\section*{One ultrasoft projector: comments on the closed secular equation}

\paragraph{The line under comment.} One electron moves in a crystal with one atom per primitive cell of volume $\Omega$. The local potential is constant and sets the zero of energy. Each atom carries one projector function, with real strengths $D$ in the Hamiltonian and $q$ in the overlap. Hartree atomic units are used until the numerical illustration. At a fixed wave vector $\mathbf k$ the basis is a finite set of $n$ normalised plane waves $|\mathbf k+\mathbf G\rangle$ with kinetic energies $t_G=|\mathbf k+\mathbf G|^2/2$. The problem is
\begin{equation}
H\psi=e\,S\psi,\qquad H=T+D|\beta\rangle\langle\beta|,\qquad S=1+q|\beta\rangle\langle\beta| .
\label{gep}
\end{equation}
With $\beta_G=\langle\mathbf k+\mathbf G|\beta\rangle$, the claim is that the levels whose states overlap with $\beta$ obey
\begin{equation}
1+(D-eq)\sum_G\frac{|\beta_G|^2}{t_G-e}=0 .
\label{sec}
\end{equation}
Terms with $\beta_G=0$ are left out of the sum. One coincidence, $D=q\,t_G$ for a wave with $\beta_G\neq0$, is treated separately below.

\paragraph{Beside ``$|\beta\rangle\langle\beta|$'': why one projector, when there is one on every atom?} Take $N$ cells with periodic boundary conditions, and let $\beta(\mathbf r-\mathbf R)$ be the projector function at lattice site $\mathbf R$. A normalised plane wave is $(N\Omega)^{-1/2}e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}$. Define
\begin{equation}
\tilde\beta(\boldsymbol\kappa)=\int\beta(\mathbf r)\,e^{-i\boldsymbol\kappa\cdot\mathbf r}\,d^3r .
\end{equation}
Shifting the origin to $\mathbf R$ and using $e^{-i\mathbf G\cdot\mathbf R}=1$ gives
\begin{equation}
\langle\mathbf k+\mathbf G|\beta_{\mathbf R}\rangle=(N\Omega)^{-1/2}\,e^{-i\mathbf k\cdot\mathbf R}\,\tilde\beta(\mathbf k+\mathbf G).
\end{equation}
In the sum of $|\beta_{\mathbf R}\rangle\langle\beta_{\mathbf R}|$ over sites, the phases cancel between two waves of the same $\mathbf k$. The $N$ equal terms then cancel the factor $1/N$:
\begin{equation}
\sum_{\mathbf R}\langle\mathbf k+\mathbf G|\beta_{\mathbf R}\rangle\langle\beta_{\mathbf R}|\mathbf k+\mathbf G'\rangle
=\frac{\tilde\beta(\mathbf k+\mathbf G)\,\tilde\beta^*(\mathbf k+\mathbf G')}{\Omega}.
\end{equation}
Between different $\mathbf k$ and $\mathbf k'$ in the Brillouin zone the sum of $e^{-i(\mathbf k-\mathbf k')\cdot\mathbf R}$ vanishes. Each $\mathbf k$ therefore has its own rank-one operator, with
\begin{equation}
\beta_G=\Omega^{-1/2}\,\tilde\beta(\mathbf k+\mathbf G).
\label{vol}
\end{equation}

\paragraph{Beside ``$S$'': its eigenvalues, and which norm enters.} Let $B=\langle\beta|\beta\rangle=\sum_G|\beta_G|^2$ in the chosen basis. Then $S\beta=(1+qB)\beta$, while $S\varphi=\varphi$ for every $\varphi$ orthogonal to $\beta$. The eigenvalues are $1+qB$ once and $1$ repeated $n-1$ times. If $1+qB>0$, then $S^{-1/2}$ exists, and \eqref{gep} becomes an ordinary problem for the Hermitian matrix $S^{-1/2}HS^{-1/2}$. It has $n$ real levels. This positivity is assumed from here on.

The number $B$ belongs to the $\mathbf k$-block, and it need not equal the norm of one atomic function. Let $A(\mathbf R)=\int\beta^*(\mathbf r)\beta(\mathbf r+\mathbf R)\,d^3r$, whose Fourier transform is $|\tilde\beta(\boldsymbol\kappa)|^2$. For a smooth, rapidly decaying $\beta$ and the complete set of $\mathbf G$, Poisson summation gives
\begin{equation}
\frac1\Omega\sum_{\mathbf G}|\tilde\beta(\mathbf k+\mathbf G)|^2=\sum_{\mathbf R}A(\mathbf R)\,e^{-i\mathbf k\cdot\mathbf R}.
\label{poisson}
\end{equation}
The term $\mathbf R=0$ is the atomic norm. The other terms vanish when projectors on different atoms do not overlap in space. In a finite basis, $B$ is the part of the left side that the retained waves supply.

\paragraph{Beside ``it follows that'': the elimination, with its divisions.} Write $\psi=\sum_Gc_G|\mathbf k+\mathbf G\rangle$ and $p=\langle\beta|\psi\rangle=\sum_G\beta_G^*c_G$. The component of \eqref{gep} along each plane wave is
\begin{equation}
(t_G-e)\,c_G+(D-eq)\,\beta_G\,p=0 .
\label{comp}
\end{equation}
Suppose $p\neq0$. If $e=t_G$ for some wave with $\beta_G\neq0$, then \eqref{comp} forces $D=q\,t_G$, which is the coincidence set aside above. Otherwise every such wave permits the division
\begin{equation}
c_G=-(D-eq)\,\frac{\beta_G\,p}{t_G-e}.
\end{equation}
Multiply by $\beta_G^*$ and sum. The left side is $p$, because waves with $\beta_G=0$ contribute nothing to it. Division by $p$ gives \eqref{sec}.

The converse also holds. At a root of \eqref{sec} the factor $D-eq$ cannot vanish, since the equation would then read $1=0$. Set $c_G=\beta_G/(t_G-e)$ where $\beta_G\neq0$, and $c_G=0$ elsewhere. Equation \eqref{sec} gives $p=-1/(D-eq)$, which is nonzero, and \eqref{comp} becomes $\beta_G-\beta_G=0$. Every root is thus a level, and its state overlaps with $\beta$.

\paragraph{Beside ``the levels coupled to $\beta$'': where the others are.} If $p=0$, \eqref{comp} reduces to $(t_G-e)c_G=0$. Such a state combines plane waves of one kinetic energy and is orthogonal to $\beta$. Group the basis by distinct kinetic energies $\tau_j$, with degeneracies $g_j$ and weights
\begin{equation}
w_j=\sum_{t_G=\tau_j}|\beta_G|^2 .
\end{equation}
A group with $w_j>0$ keeps $g_j-1$ uncoupled states at $\tau_j$, because orthogonality to $\beta$ is one linear condition. A group with $w_j=0$ keeps all $g_j$. If $m$ groups have positive weight, $n-m$ levels are uncoupled, and $m$ remain for \eqref{sec}.

\paragraph{Beside the excluded coincidence: the determinant.} For an invertible matrix $M$ and a number $\lambda$,
\begin{equation}
\det\bigl(M+\lambda|\beta\rangle\langle\beta|\bigr)=\det M\,\bigl(1+\lambda\langle\beta|M^{-1}|\beta\rangle\bigr).
\end{equation}
To see this, take out the factor $M$. The remaining matrix is $1+\lambda M^{-1}|\beta\rangle\langle\beta|$. Its rank-one part has trace $\lambda\langle\beta|M^{-1}|\beta\rangle$ and rank at most one, so its characteristic polynomial gives the determinant stated. With $M=T-e$ and $\lambda=D-eq$,
\begin{equation}
\det(H-eS)=\prod_G(t_G-e)\left[1+(D-eq)\sum_G\frac{|\beta_G|^2}{t_G-e}\right].
\label{det}
\end{equation}
Once the product is multiplied into the bracket, both sides are polynomials in $e$, so the identity extends to $e=t_G$. If $D=q\tau_j$, the operator $H-\tau_jS$ equals $T-\tau_j$, and all $g_j$ plane waves of that group are solutions. One combination of them overlaps with $\beta$ when $w_j>0$. The multiplied-out determinant retains this level, whereas the bracket has lost its pole there.

\paragraph{Beside ``$D-eq$'': what strength does a plane wave feel?} Since $D-eq=q(t_G-e)+(D-q\,t_G)$, equation \eqref{sec} is equivalent to
\begin{equation}
1+qB+\sum_G\frac{(D-q\,t_G)\,|\beta_G|^2}{t_G-e}=0 .
\label{split}
\end{equation}
The constant is the eigenvalue of $S$ along $\beta$. The residue strength is $D-q\,t_G$, which changes sign where the kinetic energy passes $D/q$.

\paragraph{Beside ``solve for $e$'': where to look for the roots.} Let $q>0$, which also guarantees $1+qB>0$, and let $\varepsilon=D/q$ differ from every $\tau_j$ with $w_j>0$. Roots have $D-eq\neq0$, so \eqref{sec} may be divided by that factor:
\begin{equation}
F(e)=\sum_j\frac{w_j}{\tau_j-e}+\frac{1/q}{\varepsilon-e}=0 .
\label{F}
\end{equation}
The projector's own energy $\varepsilon$ enters as one more pole, with weight $1/q$. Between poles,
\begin{equation}
F'(e)=\sum_j\frac{w_j}{(\tau_j-e)^2}+\frac{1/q}{(\varepsilon-e)^2}>0 .
\end{equation}
Just above a pole $F$ tends to $-\infty$, and just below the next it tends to $+\infty$. Each interval between neighbouring poles therefore holds one root. Below the lowest pole all terms are positive, and above the highest all are negative, so no root lies there. The $m+1$ poles enclose $m$ roots, which agrees with the count above. Coupled levels that start below $D/q$ move up, and those that start above it move down.

\paragraph{Beside ``at the zone face'': the two-wave gap.} Let $\mathbf k$ lie on the face that bisects $\mathbf G_0$, so that $|\mathbf k|=|\mathbf k-\mathbf G_0|$. Keep these two waves, and let $\beta(\mathbf r)$ be real and spherical. Both waves then have the same kinetic energy $t$ and the same real component; call its square $b^2$. Equation \eqref{sec} becomes $t-e+2b^2(D-eq)=0$, with the root
\begin{equation}
e_c=\frac{t+2b^2D}{1+2b^2q}.
\label{ec}
\end{equation}
The antisymmetric combination is orthogonal to $\beta$ and stays at $t$. The signed splitting is
\begin{equation}
\Delta=e_c-t=\frac{2b^2(D-qt)}{1+2b^2q},
\label{gap}
\end{equation}
and the gap is $|\Delta|$. For $q>0$, \eqref{ec} is the average of $t$ and $D/q$ with weights $1$ and $2b^2q$.

\paragraph{Beside ``the gap is twice the off-diagonal element'': which element?} The off-diagonal element of $H$ is $Db^2$, but the basis has an overlap element $qb^2$ as well. Put $e=t+\Delta$ in $H-eS$. The two-wave matrix is
\begin{equation}
H-eS=b^2(D-qt-q\Delta)\begin{pmatrix}1&1\\1&1\end{pmatrix}-\Delta\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}
The matrix of ones has eigenvalues $2$ and $0$, so $\Delta=2b^2(D-qt-q\Delta)$ or $\Delta=0$. The first condition is \eqref{gap}. The overlap acts twice: it replaces $D$ by $D-qt$, and it divides the result by the eigenvalue of $S$ along $\beta$.

\paragraph{Beside ``two waves'': what further waves do.} Let $q>0$ and $t<D/q$, and add waves whose kinetic energies exceed $e_c$. At $e=e_c$ the two-wave $F$ is zero, and the added terms are nonnegative. If any added wave has $\beta_G\neq0$, the new $F$ is positive at $e_c$. It still tends to $-\infty$ just above $t$, and no pole lies between. The lowest coupled root thus moves down but stays above $t$, so its splitting from $t$ lies between zero and the two-wave value.

\paragraph{Beside the formula: numbers for a model fcc metal.} The model has an assumed cubic lattice constant $a$ of 4.0 \AA. Its projector is an assumed normalised Gaussian,
\begin{equation}
\beta(\mathbf r)=(\pi\sigma^2)^{-3/4}e^{-r^2/(2\sigma^2)},\qquad
|\tilde\beta(\boldsymbol\kappa)|^2=8\pi^{3/2}\sigma^3e^{-\kappa^2\sigma^2},
\end{equation}
with an assumed width $\sigma$ of 0.6 \AA. The strengths are also assumed: $D$ is 5.0 eV and $q$ is 0.5. At the centre of the (111) zone face, with SI units restored,
\begin{equation}
k=\frac{\sqrt3\,\pi}{a},\qquad \Omega=\frac{a^3}{4},\qquad t=\frac{\hbar^2k^2}{2m_e},\qquad
b^2=\frac{8\pi^{3/2}\sigma^3}{\Omega}\,e^{-k^2\sigma^2}.
\end{equation}
These give a kinetic energy $t$ of 7.05 eV and $b^2$ equal to 0.309. The two-wave overlap matrix has eigenvalues 1 and 1.31. The projector energy $D/q$ is 10 eV, which lies above $t$, so the coupled level moves up. Equation \eqref{ec} places it at 7.75 eV, and \eqref{gap} gives a gap of 0.696 eV. Twice the off-diagonal element of $H$ alone would give 3.09 eV.

The two actions of the overlap in \eqref{gap}, replacing $D$ by $D-qt$ and then dividing by $1+2b^2q$, are shown one after the other in the plot of the signed two-wave splitting against $q$, with $D$ fixed at 5.0 eV, $a$ at 4.0 \AA{} and $\sigma$ at 0.6 \AA. The replacement makes the splitting fall through zero at $q=D/t$, here 0.709, beyond which the coupled level lies below $t$. The division leaves this crossing in place and reduces the size of the splitting on both sides of it.

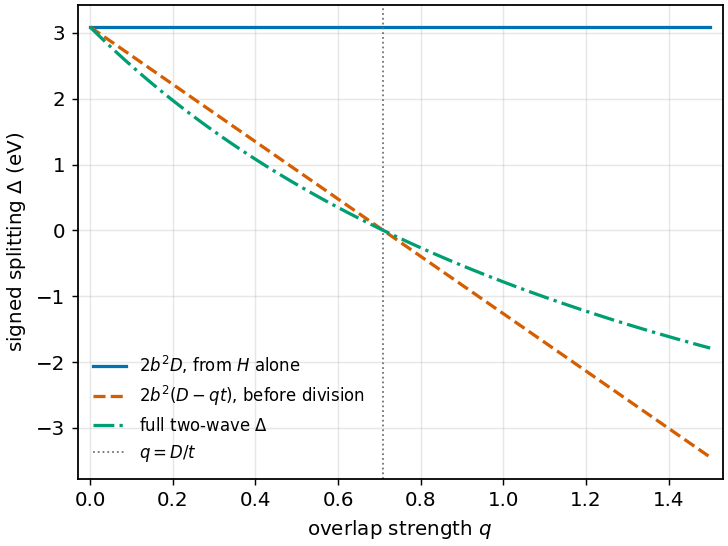

The next waves test the last comment. In units of $2\pi/a$, $\mathbf k=(\frac12,\frac12,\frac12)$, and the coordinates of $\mathbf G$ are all even or all odd. The next shortest vectors $\mathbf k+\mathbf G$ are $\pm(-\frac32,\frac12,\frac12)$ and their permutations. These six waves have kinetic energy $11t/3$. With all eight waves, \eqref{sec} places the lowest coupled level 0.686 eV above $t$, which is less than the two-wave gap, as the sign argument requires.